# Saturating length fluctuations from nucleation antibunching

**Statement.** A wire grows by one monolayer per nucleation event. Let $m$ be the number of layers nucleated up to time $t$, with $m(0)=0$. Each event depletes the droplet, so that the nucleation rate is

$$J=\frac1\tau\,\max\!\left[0,\;1+\varepsilon\left(\frac t\tau-m\right)\right],\qquad 0<\varepsilon<1 .$$

The mean and variance over identically prepared wires are then, within the error bounds given below,

$$\langle m\rangle\simeq\frac t\tau,\qquad \mathrm{Var}(m)\simeq V_0=\frac{1-e^{-2\varepsilon t/\tau}}{2\varepsilon}<\frac1{2\varepsilon}.$$

A Poisson process of constant rate $1/\tau$ has the variance $t/\tau$, which grows without limit. With $p=\exp[-(1-\varepsilon)^2/\varepsilon]$ the errors obey

$$0\le\langle m\rangle-\frac t\tau\le p,\qquad |\mathrm{Var}(m)-V_0|\le(2+3\varepsilon)\,p\,V_0 .$$

**Conventions.** Time is counted as $s=t/\tau$, the lead of a wire over the mean supply is $x=m-s$, and $r=\tau J=\max(0,1-\varepsilon x)$ is the scaled rate. Angle brackets are averages over wires.

## Problem 1. The rate law of a phosphorus-poor droplet

A droplet receives phosphorus atoms at a constant rate and loses them to the wire alone. A monolayer takes up $N_L$ atoms. Once nucleated, it fills at once as far as the phosphorus in the droplet lasts, and any missing part is filled by the atoms that arrive next. The nucleation rate is proportional to the phosphorus content and vanishes while a layer is unfinished. The droplet starts with the content $N_0$ at which mean consumption balances supply. Find $J$ and $\varepsilon$, and the effect of one event on the rate.

### Solution

**Result.** The rate is the one in the statement, with

$$\varepsilon=\frac{N_L}{N_0}.$$

**Proof.** Let $\tau$ be the time in which the supply delivers $N_L$ atoms. After a time $t$ the supply has delivered $N_Ls$ atoms, and the $m$ nucleated layers have claimed $N_Lm$. The balance is

$$N=N_0+N_L(s-m).$$

A positive $N$ is the droplet content. A negative $N$ counts the atoms still missing from an unfinished layer, during which no nucleation occurs. Balance at $N_0$ means that the rate there is $1/\tau$. Proportionality then gives $J=\max(0,N/N_0)/\tau$, which is the stated law.

An event at a content of at least $N_L$ lowers $J$ by $\varepsilon/\tau$. Supply raises $J$ with the slope $\varepsilon/\tau^2$, so the loss is made good after a time $\tau$ if no further event intervenes. Each event thus makes the next one less likely for a while. This is nucleation antibunching.

## Problem 2. Equations for the mean and the variance

Derive the evolution of $\langle x\rangle$ and of $V=\mathrm{Var}(m)$, keeping the cut-off of the rate at zero.

### Solution

**Result.** With $q=\max(0,\varepsilon x-1)$, which differs from zero while a layer is unfinished,

$$\frac{d\langle x\rangle}{ds}=-\varepsilon\langle x\rangle+\langle q\rangle,$$

$$\frac{dV}{ds}=1-2\varepsilon V+g,\qquad g=-\varepsilon\langle x\rangle+\big\langle q\,[1+2(x-\langle x\rangle)]\big\rangle .$$

**Proof.** In the interval $ds$ the number $m$ rises by one with probability $r\,ds$. Any function $f(m)$ whose averages exist therefore obeys

$$\frac{d\langle f\rangle}{ds}=\big\langle r\,[f(m+1)-f(m)]\big\rangle .$$

The choices $f=m$ and $f=m^2$ give

$$\frac{d\langle m\rangle}{ds}=\langle r\rangle,\qquad \frac{d\langle m^2\rangle}{ds}=\langle r(2m+1)\rangle .$$

Since $V=\langle m^2\rangle-\langle m\rangle^2$, it follows that

$$\frac{dV}{ds}=\langle r\rangle+2\,\mathrm{Cov}(m,r).$$

The cut-off rate can be written as $r=1-\varepsilon x+q$. At a given time $m$ and $x$ differ by the fixed number $s$, so they have the same variance and the same covariance with $r$:

$$\mathrm{Cov}(m,r)=-\varepsilon V+\langle q(x-\langle x\rangle)\rangle .$$

Insertion gives the equation for $V$. The equation for $\langle x\rangle$ follows from $d\langle x\rangle/ds=\langle r\rangle-1$.

## Problem 3. The saturating variance

Solve the equations with the cut-off term $q$ dropped. Compare the result with Poisson statistics.

### Solution

**Result.**

$$\langle m\rangle=s,\qquad V_0(s)=\frac{1-e^{-2\varepsilon s}}{2\varepsilon}.$$

**Proof.** With $q=0$ the mean lead obeys $d\langle x\rangle/ds=-\varepsilon\langle x\rangle$. It starts at zero and stays there, so $\langle m\rangle=s$. Then $g=0$ as well, and the variance, which also starts at zero, is

$$V_0(s)=\int_0^s e^{-2\varepsilon(s-v)}\,dv=\frac{1-e^{-2\varepsilon s}}{2\varepsilon}.$$

The constant source 1 is the randomness of single events. The term $-2\varepsilon V$ is the feedback: wires ahead of the mean nucleate more slowly, and wires behind it faster.

For $\varepsilon\to0$ at fixed $s$ the variance tends to the Poisson value $s$. For $s\to\infty$ at fixed $\varepsilon$ it tends to $1/(2\varepsilon)$. Because $1-e^{-y}<y$ for $y>0$, it lies below the Poisson value at every $s>0$. By Problem 1 the limit equals $N_0/(2N_L)$, half the number of layers that the initial droplet content could supply.

## Problem 4. How rarely the droplet runs empty

Bound the probability that $x>1/\varepsilon$, the condition under which $q$ differs from zero.

### Solution

**Result.** At every time

$$P\!\left(x>\frac1\varepsilon\right)\le p=\exp\!\left[-\frac{(1-\varepsilon)^2}{\varepsilon}\right].$$

**Proof.** *A ceiling for the lead.* An event requires $r>0$, hence $x<1/\varepsilon$ just before it and $x<1/\varepsilon+1$ just after it. Between events $x$ falls. Since $x$ starts at zero, $x<1/\varepsilon+1$ at all times. This gives $q<\varepsilon$ and

$$r\le1+\varepsilon-\varepsilon x .$$

*An exponential average.* Fix a final time $s$ and a number $\theta_*>0$. For $0\le v\le s$ let $\theta(v)$ solve

$$\frac{d\theta}{dv}=\varepsilon(e^\theta-1),\qquad\theta(s)=\theta_* .$$

The solution is positive and follows from

$$1-e^{-\theta(v)}=(1-e^{-\theta_*})\,e^{-\varepsilon(s-v)} .$$

Let $M(v)=\langle e^{\theta(v)x(v)}\rangle$. The lead falls at unit speed and jumps up by one at the rate $r$, so

$$\frac{dM}{dv}=\Big\langle e^{\theta x}\Big[\frac{d\theta}{dv}x-\theta+r(e^\theta-1)\Big]\Big\rangle\le\big[(1+\varepsilon)(e^\theta-1)-\theta\big]M .$$

The inequality uses the bound on $r$, and the terms in $x$ cancel. At the start $x=0$ and $M=1$. Changing the integration variable from $v$ to $\theta$ gives

$$\ln M(s)\le\frac1\varepsilon\int_{\theta(0)}^{\theta_*}\left[1+\varepsilon-\frac{\theta}{e^\theta-1}\right]d\theta .$$

*The integral.* The identity

$$\frac{\theta}{e^\theta-1}+\frac\theta2=\frac\theta2\coth\frac\theta2\ge1$$

shows that the integrand is at most $\varepsilon+\theta/2$. This upper bound is positive, so its integral may be extended down to zero:

$$\ln M(s)\le\theta_*+\frac{\theta_*^2}{4\varepsilon}.$$

*The tail.* Markov's inequality states that $P(x>1/\varepsilon)\le e^{-\theta_*/\varepsilon}M(s)$. The exponent of the resulting bound is

$$\frac{\theta_*^2}{4\varepsilon}-\left(\frac1\varepsilon-1\right)\theta_* .$$

It is smallest at $\theta_*=2(1-\varepsilon)$, where it equals $-(1-\varepsilon)^2/\varepsilon$.

## Problem 5. Error bounds for the mean and the variance

Use the tail bound to limit what the cut-off does to the results of Problem 3.

### Solution

**Result.**

$$0\le\langle m\rangle-s\le p,\qquad |V-V_0|\le(2+3\varepsilon)\,p\,V_0 .$$

**Proof.** Since $0\le q<\varepsilon$, and $q$ vanishes unless $x>1/\varepsilon$, Problem 4 gives $0\le\langle q\rangle\le\varepsilon p$. The equation for the mean lead then yields

$$\langle x\rangle=\int_0^s e^{-\varepsilon(s-v)}\langle q\rangle\,dv,\qquad 0\le\langle x\rangle\le p .$$

For the variance, consider the wires with $q>0$. Their lead exceeds $1/\varepsilon>1$, while $\langle x\rangle\le p<1$. The bracket in $g$ is therefore positive for them, and by the ceiling for $x$ it is smaller than $3+2/\varepsilon$. Multiplication by $q<\varepsilon$ and by the probability bound $p$ gives

$$-\varepsilon p\le g\le(2+3\varepsilon)p .$$

Both $V$ and $V_0$ start at zero, and their difference is

$$V-V_0=\int_0^s e^{-2\varepsilon(s-v)}g(v)\,dv .$$

Replacing $|g|$ by its bound $(2+3\varepsilon)p$ leaves the integral that defines $V_0$. This proves the second inequality and completes the proof of the opening statement.

## Problem 6. Gold-catalysed InP wires

Apply the result to a model of a gold-catalysed InP wire of radius $R=$ 100 nm under a phosphorus-poor hemispherical droplet of the same radius and fixed volume. The assumed parameters are:

- phosphorus fraction of the droplet atoms, $c=$ 2 percent
- atomic density of the droplet, $n=$ 50 nm$^{-3}$
- In–P pairs per area of a monolayer, $\eta=$ 7 nm$^{-2}$
- height of a monolayer, $h_L=$ 0.34 nm
- mean time per monolayer, $\tau=$ 0.3 s

Find the length spread after 900 s of growth and its dependence on the phosphorus fraction. The length is counted as $h_Lm$.

### Solution

**Result.** The model wire has a mean length of 1020 nm and a standard deviation of 0.742 nm. Poisson nucleation at the same mean rate would give 18.6 nm.

**Derivation.** A monolayer takes up $N_L=\pi R^2\eta$ phosphorus atoms, and the droplet holds $N_0=\tfrac23\pi R^3nc$. Problem 1 gives

$$\varepsilon=\frac{N_L}{N_0}=\frac{3\eta}{2Rnc},\qquad \frac1{2\varepsilon}=\frac{Rnc}{3\eta}.$$

The numbers are $N_L=$ 2.20 × 10⁵, $N_0=$ 2.09 × 10⁶ and $\varepsilon=$ 0.105. The saturated variance is 4.76, and it is approached with the time constant $\tau/(2\varepsilon)=$ 1.43 s. The variance develops as follows.

| Growth time (s) | Mean layers, equal to the Poisson variance | Variance $V_0$ with depletion |
|---|---|---|
| 0.300 | 1 | 0.902 |
| 1.50 | 5 | 3.10 |
| 6 | 20 | 4.69 |
| 900 | 3000 | 4.76 |

The standard deviation of the length is $h_L\sqrt{V_0}$, against $h_L\sqrt{t/\tau}$ for Poisson nucleation. By Problem 5 the cut-off changes the variance by at most 0.113 percent and the mean by at most 4.86 × 10⁻⁴ layers.

The saturated variance is proportional to $c$, so the saturated standard deviation scales as $\sqrt c$. With two further assumed phosphorus fractions and all other parameters kept, the model gives:

| Phosphorus fraction (percent) | $\varepsilon$ | Saturated standard deviation of length (nm) | Bound on the relative variance error (percent) |
|---|---|---|---|
| 1 | 0.210 | 0.525 | 13.5 |
| 2 | 0.105 | 0.742 | 0.113 |
| 4 | 0.0525 | 1.05 | 8.08 × 10⁻⁶ |

In this model a droplet poorer in phosphorus gives wires of more uniform length: each layer removes a larger share of its content, and the correction of the nucleation rate is stronger. The error bound widens in the same direction, because a smaller reservoir runs empty more easily.

Whereas the Poisson variance $t/\tau$ grows steadily, the variance $V_0$ with depletion bends away from it towards a limit, which is lower and reached sooner in a droplet poorer in phosphorus. Both are plotted against the growth time, $V_0$ for the three phosphorus fractions of the table, with $R=$ 100 nm, $n=$ 50 nm$^{-3}$, $\eta=$ 7 nm$^{-2}$ and $\tau=$ 0.3 s held fixed.

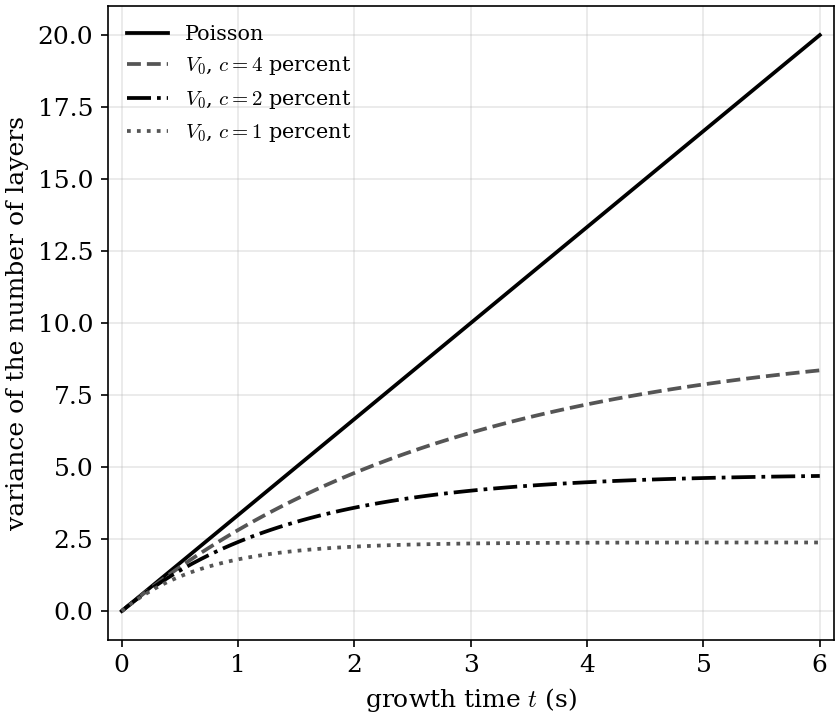

